# Critical radius of an oxide precipitate with strain and point-defect exchange

An oxide precipitate in silicon grows by taking oxygen atoms from solution. Let each oxygen atom that joins absorb $b$ vacancies and emit $g$ silicon self-interstitials. The critical radius, above which growth lowers the free energy, is then

$$
r_c=\frac{2sv}{kT\ln S-vw},\qquad
S=\frac{C_O}{C_O^*}\left(\frac{C_V}{C_V^*}\right)^{b}\left(\frac{C_I^*}{C_I}\right)^{g},
$$

provided that $kT\ln S>vw$. This guide derives the formula twice. Cover the text below each **Predict** line, write down your answer, and then read on.

## Conventions

- $C_O$, $C_V$ and $C_I$ are the concentrations of dissolved oxygen, vacancies and self-interstitials in the crystal.
- $C_V^*$ and $C_I^*$ are the equilibrium concentrations in stress-free silicon at the temperature $T$. At these values, exchanging a vacancy or a self-interstitial with the host crystal costs no reversible work.
- $C_O^*$ is the oxygen concentration in equilibrium with flat, strain-free oxide when the point defects have their starred concentrations.
- $v$ is the precipitate volume per oxygen atom, $s$ the interface energy per area, and $w$ the strain energy per precipitate volume. The energy $w$ counts the strain in both the oxide and the surrounding silicon. It belongs to the misfit that remains after the exchange of $b$ vacancies and $g$ self-interstitials.
- The precipitate is a sphere of radius $r$ with $n$ oxygen atoms, so that $nv=4\pi r^3/3$.

The quantities $s$, $v$, $w$, $b$ and $g$ do not depend on $r$. The three dissolved species are ideal and dilute, and their concentrations stay fixed while one precipitate changes size.

## First derivation: the work of formation

The plan is to build the precipitate along a reversible path, add up the free energy, and look for the radius at which the sum is stationary.

### Step 1. Move the particles to the reference crystal

In an ideal dilute solution the chemical potential obeys $d\mu=kT\,dC/C$. Moving one particle from concentration $C$ to concentration $C^*$ therefore changes the free energy by

$$
\int_{C}^{C^*}\frac{kT}{C'}\,dC'=-kT\ln\frac{C}{C^*}.
$$

**Predict.** One oxygen atom and $b$ vacancies leave the real crystal, and $g$ self-interstitials enter it. Which of the three contributions has the opposite sign?

The self-interstitials travel the other way, from the reference crystal into the real one. The contributions per oxygen atom are

$$
-kT\ln\frac{C_O}{C_O^*},\qquad
-b\,kT\ln\frac{C_V}{C_V^*},\qquad
+g\,kT\ln\frac{C_I}{C_I^*}.
$$

Their sum is $-kT\ln S$. The inverted ratio $C_I^*/C_I$ in $S$ records that self-interstitials are products of the reaction, while oxygen and vacancies are reactants.

### Step 2. Form flat, strain-free oxide

**Predict.** What does it cost to turn the oxygen atom into flat, strain-free oxide inside the reference crystal?

It costs nothing, because $C_O^*$ was defined by this equilibrium. The values of $b$ and $g$ do not alter the answer: at $C_V^*$ and $C_I^*$ the point defects are exchanged with the host crystal without reversible work. The same starred concentrations thus serve for each choice of $b$ and $g$.

### Step 3. Add strain and interface

The actual precipitate has a remaining misfit and a curved boundary. Its strain energy is $w$ times its volume, or $vw$ per oxygen atom. Its interface energy is $4\pi r^2s$. With $n=4\pi r^3/(3v)$ the work of formation becomes

$$
\Delta G(r)=-\frac{4\pi r^3}{3v}\left(kT\ln S-vw\right)+4\pi r^2 s .
$$

Define the net driving energy per oxygen atom,

$$
\Phi=kT\ln S-vw .
$$

**Predict.** Strain scales with volume and interface energy with area. Which of the two can forbid growth at every radius?

Strain can. If $\Phi\le 0$, the volume term is not negative, and $\Delta G$ rises with $r$ for all $r>0$. A larger radius cannot help, because the strain energy grows in proportion to the chemical gain. If $\Phi>0$, the negative cubic term overtakes the positive quadratic term at large $r$.

### Step 4. Find the stationary radius

Differentiate:

$$
\frac{d\Delta G}{dr}=-\frac{4\pi r^2}{v}\Phi+8\pi rs .
$$

For $r>0$ we may divide by $4\pi r$. The derivative vanishes when $r\Phi/v=2s$, which gives

$$
r_c=\frac{2sv}{\Phi}=\frac{2sv}{kT\ln S-vw}.
$$

**Predict.** Is this a minimum or a maximum of $\Delta G$?

The second derivative is $-8\pi r\Phi/v+8\pi s$. At $r_c$ the first term equals $-16\pi s$, so

$$
\left.\frac{d^2\Delta G}{dr^2}\right|_{r_c}=-8\pi s<0 .
$$

The stationary point is a maximum. A precipitate smaller than $r_c$ lowers its free energy by shrinking, and a larger one does so by growing. Inserting $r_c$ into $\Delta G$ gives the height of the barrier:

$$
\Delta G_c=\frac{4\pi}{3}s r_c^2=\frac{16\pi s^3v^2}{3\Phi^2}.
$$

This completes the first derivation.

## Second derivation: the balance of gain and loss

The second method compares how often precipitates gain and lose oxygen. It needs no work of formation in the supersaturated crystal. Equilibrium statistics enter in the reference state alone, and the rate laws carry the result to the real concentrations.

### Step 1. Choose a whole reaction event

The numbers $b$ and $g$ may be fractions, whereas a reaction event exchanges whole particles. Let $b$ and $g$ be rational, and choose a whole number $m$ for which $mb$ and $mg$ are also whole. One event then adds $m$ oxygen atoms, absorbs $mb$ vacancies and emits $mg$ self-interstitials. We treat it as a single reversible event that obeys mass action.

**Predict.** Which concentrations appear in the frequency of the forward event, and which in that of the reverse event?

Each direction contains the dissolved particles that it consumes. For one precipitate the frequencies are

$$
f_n=k_n\,C_O^{\,m}C_V^{\,mb},\qquad
\ell_{n+m}=q_n\,C_I^{\,mg}.
$$

Here $f_n$ belongs to the step from $n$ to $n+m$ oxygen atoms and $\ell_{n+m}$ to the step back. The coefficients $k_n$ and $q_n$ depend on temperature and size but not on the concentrations.

### Step 2. Count precipitates in the reference crystal

Put the crystal at $C_O^*$, $C_V^*$ and $C_I^*$. Forming flat, strain-free oxide is then free of cost, so a precipitate of $n$ oxygen atoms costs its strain and its interface:

$$
F_n=nvw+sA_n,\qquad A_n=(36\pi)^{1/3}(nv)^{2/3}.
$$

The expression for $A_n$ follows from eliminating $r$ between $nv=4\pi r^3/3$ and $A_n=4\pi r^2$. Let the number of available sites and the other statistical prefactors be the same for sizes $n$ and $n+m$. The equilibrium populations then satisfy

$$
\frac{N_n^*}{N_{n+m}^*}=\exp\left(\frac{F_{n+m}-F_n}{kT}\right).
$$

### Step 3. Eliminate the unknown rate coefficients

**Predict.** Neither $k_n$ nor $q_n$ is known. What condition fixes their ratio?

Detailed balance does. In equilibrium the forward and reverse events between two sizes occur equally often:

$$
N_n^*k_n(C_O^*)^m(C_V^*)^{mb}=N_{n+m}^*q_n(C_I^*)^{mg}.
$$

Solving for the ratio of coefficients gives

$$
\frac{q_n}{k_n}=\frac{(C_O^*)^m(C_V^*)^{mb}}{(C_I^*)^{mg}}\exp\left(\frac{F_{n+m}-F_n}{kT}\right).
$$

The coefficients do not depend on the concentrations, so this ratio also holds in the real crystal.

### Step 4. Return to the real crystal

Divide the forward frequency by the reverse frequency and insert the ratio just found:

$$
\rho_n=\frac{f_n}{\ell_{n+m}}
=S^m\exp\left(-\frac{F_{n+m}-F_n}{kT}\right).
$$

All three concentration ratios have combined into the same $S$ as before. The self-interstitial ratio is inverted here because $C_I$ speeds up the reverse event.

**Predict.** How does $\rho_n$ change as the precipitate becomes larger?

The strain part of $F_{n+m}-F_n$ is $mvw$ at every size. The interface part is $s(A_{n+m}-A_n)$, and it decreases with $n$ because $n^{2/3}$ is a concave function. Hence $\rho_n$ increases with $n$. Below the size at which $\rho_n=1$ the reverse event is the more frequent one, and above it the forward event is. The balance point is therefore unstable.

### Step 5. Set the frequencies equal

With $\rho_n=1$ we obtain

$$
m\,kT\ln S=mvw+s(A_{n+m}-A_n).
$$

For $n\gg m$ the area difference tends to $m\,dA/dn$. The geometry gives $dA=8\pi r\,dr$ and $v\,dn=4\pi r^2dr$, so

$$
\frac{dA}{dn}=\frac{2v}{r}.
$$

The number $m$ cancels, and the balance reads

$$
kT\ln S=vw+\frac{2sv}{r_c}.
$$

Solving for the radius yields

$$
r_c=\frac{2sv}{kT\ln S-vw},
$$

which is the result of the first derivation. A positive radius again requires $kT\ln S>vw$.

### Step 6. Keep the finite size of the event

The second route also shows what replacing the difference by a derivative does. Let $N=n+m/2$ be the midpoint of the two sizes, and expand $A$ about it. The even-order terms cancel in the difference. Since $A\propto N^{2/3}$, the third derivative is $4/(9N^2)$ times the first, and

$$
A_{n+m}-A_n=m\frac{dA}{dN}\left(1+\frac{m^2}{54N^2}+\dots\right).
$$

The radius at the midpoint size is therefore

$$
r_N=r_c\left(1+\frac{m^2}{54N^2}+\dots\right).
$$

To this order, the whole-event balance places the midpoint radius slightly above $r_c$, by a fraction that falls as $1/N^2$.

## Reading the result

**Predict.** Does strain raise or lower the critical radius?

Let $r_0=2sv/(kT\ln S)$ be the radius for $w=0$ at the same $S$. Taking the reciprocal of $r_c$ gives

$$
\frac1{r_c}=\frac1{r_0}-\frac{w}{2s}.
$$

A positive $w$ reduces the reciprocal and so raises the critical radius.

Next compare the three dissolved species. At fixed $T$, $s$, $v$, $w$, $b$ and $g$,

$$
\frac{\partial r_c}{\partial\ln C_O}=-\frac{kT\,r_c^2}{2sv},\qquad
\frac{\partial r_c}{\partial\ln C_V}=b\,\frac{\partial r_c}{\partial\ln C_O},\qquad
\frac{\partial r_c}{\partial\ln C_I}=-g\,\frac{\partial r_c}{\partial\ln C_O}.
$$

More oxygen lowers the critical radius. More vacancies lower it if $b>0$, and more self-interstitials raise it if $g>0$.

**Predict.** What happens to $S$ if vacancies and self-interstitials are in recombination equilibrium with each other?

Mass action then gives $C_VC_I=C_V^*C_I^*$, so that $C_I^*/C_I=C_V/C_V^*$. The two factors merge:

$$
S=\frac{C_O}{C_O^*}\left(\frac{C_V}{C_V^*}\right)^{b+g}.
$$

Absorbing a vacancy and emitting a self-interstitial then have the same effect on the driving energy.

## A worked model: low-oxygen crystal at 650 °C

Take a low-oxygen magnetic Czochralski crystal with an oxygen concentration of 3 × 10¹⁷ cm⁻³ at 650 °C, or 923.15 K. The remaining parameters are assumed, so the radii below belong to the model:

- oxygen solubility $C_O^*$: 5 × 10¹⁴ cm⁻³ (assumed);
- interface energy $s$: 0.8 J/m² (assumed);
- volume per oxygen atom $v$: 0.023 nm³ (assumed);
- strain energy density $w$: 10⁹ J/m³ (assumed);
- exchange numbers $b$ = 0.5 and $g$ = 0.25 (assumed);
- vacancy ratio $C_V/C_V^*$ = 10 (assumed), with recombination equilibrium also assumed.

The self-interstitial ratio $C_I/C_I^*$ is then 0.100.

**Predict.** Before computing a radius, which inequality must you check?

Check the sign of $\Phi$. The chemical term $kT\ln S$ is 0.646 eV per oxygen atom, and the strain term $vw$ is 0.144 eV. Their difference $\Phi$ is 0.503 eV. It is positive, so a critical radius exists:

$$
r_c=\frac{2sv}{\Phi}.
$$

This gives 0.457 nm. The corresponding size $4\pi r_c^3/(3v)$ is 17.4 oxygen atoms, and the barrier $\Delta G_c$ is 4.37 eV. Without strain, at the same $S$, the radius would be 0.355 nm.

Now let the vacancy ratio $C_V/C_V^*$ take the further values 1 and 0.1 (both assumed), while keeping recombination equilibrium and all the other parameters.

**Predict.** Will a crystal rich in self-interstitials have a larger or a smaller critical radius?

| $C_V/C_V^*$ | $C_I/C_I^*$ | $r_c$ in nm |
|---:|---:|---:|
| 10 | 0.100 | 0.457 |
| 1 | 1 | 0.629 |
| 0.1 | 10 | 1.01 |

The radius is larger: fewer vacancies and more self-interstitials both raise it, since $b$ and $g$ are positive.

The condition $\Phi=0$ gives the oxygen concentration above which the model has a critical radius:

$$
C_{O,\min}=C_O^*\left(\frac{C_V^*}{C_V}\right)^b\left(\frac{C_I}{C_I^*}\right)^g\exp\left(\frac{vw}{kT}\right).
$$

For the first row of the table it is 5.40 × 10¹⁴ cm⁻³, which lies below the oxygen concentration of the crystal.

The critical radius shrinks as oxygen is added, and towards low oxygen it climbs most steeply for the smallest vacancy ratio, whose $C_{O,\min}$ is the highest at 1.71 × 10¹⁶ cm⁻³. The curves give $r_c$ against $C_O$ for the three vacancy ratios of the table, at 650 °C with recombination equilibrium and the model's values of $C_O^*$, $s$, $v$, $w$, $b$ and $g$ held fixed. The vertical line marks the crystal's 3 × 10¹⁷ cm⁻³, where the curves pass through the radii in the table.

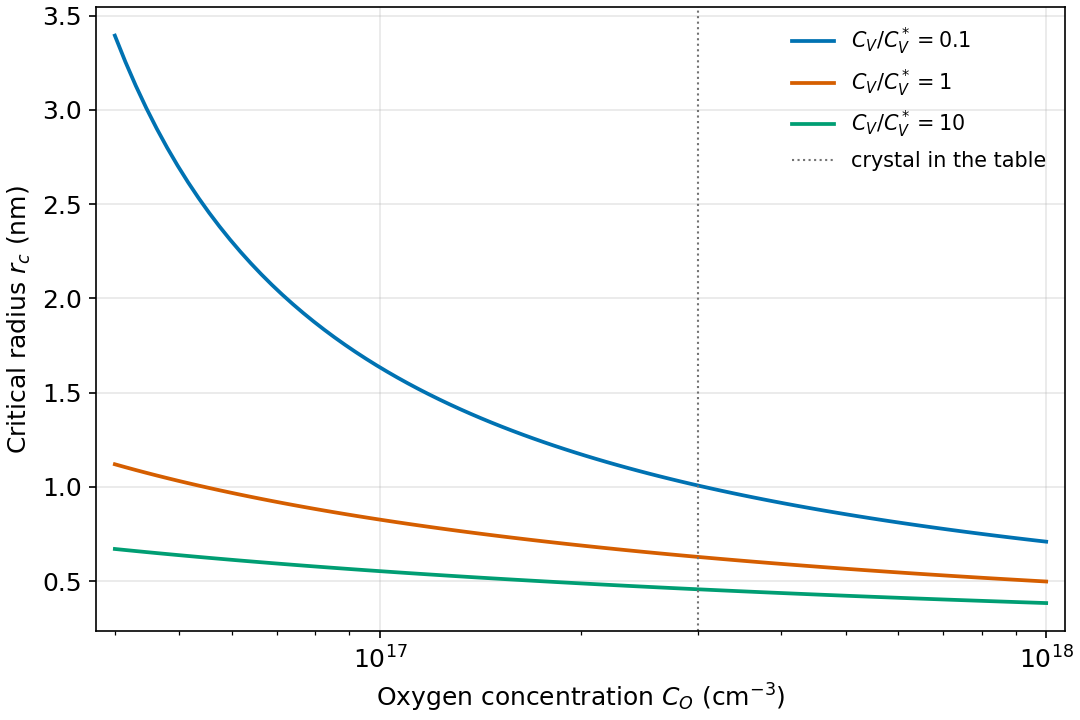

Finally, apply the whole-event balance of the second derivation to the same row. The smallest suitable event has $m=4$: it adds 4 oxygen atoms, absorbs 2 vacancies and emits 1 self-interstitial. Solving $\rho_n=1$ numerically with the area difference retained gives a midpoint size of 17.4 oxygen atoms and a midpoint radius of 0.4574 nm. The continuous formula gives 0.4569 nm. The radii differ by 0.098 percent, and the leading correction $m^2/(54N^2)$ predicts 0.098 percent.

## What each route assumes

**Both routes** assume a spherical precipitate with constant $s$, $v$, $w$, $b$ and $g$. Both use ideal dilute solutions, a uniform temperature, fixed surrounding concentrations and the same starred reference state. Both need $kT\ln S>vw$ for a finite positive radius.

**The work-of-formation route** further assumes that the precipitate can be assigned a free energy in the supersaturated crystal, and that this energy is a differentiable function of $r$. It assumes nothing about reaction rates or about the grouping of particles into events. In return it supplies the barrier $\Delta G_c$.

**The gain-and-loss route** further assumes rational $b$ and $g$, a single reversible event with mass-action frequencies, and rate coefficients independent of concentration. It uses Boltzmann populations with equal prefactors, and detailed balance, in the reference crystal. The continuous formula follows for $n\gg m$. In return this route supplies the direction of the more frequent event on either side of the balance, and the correction for the finite size of an event.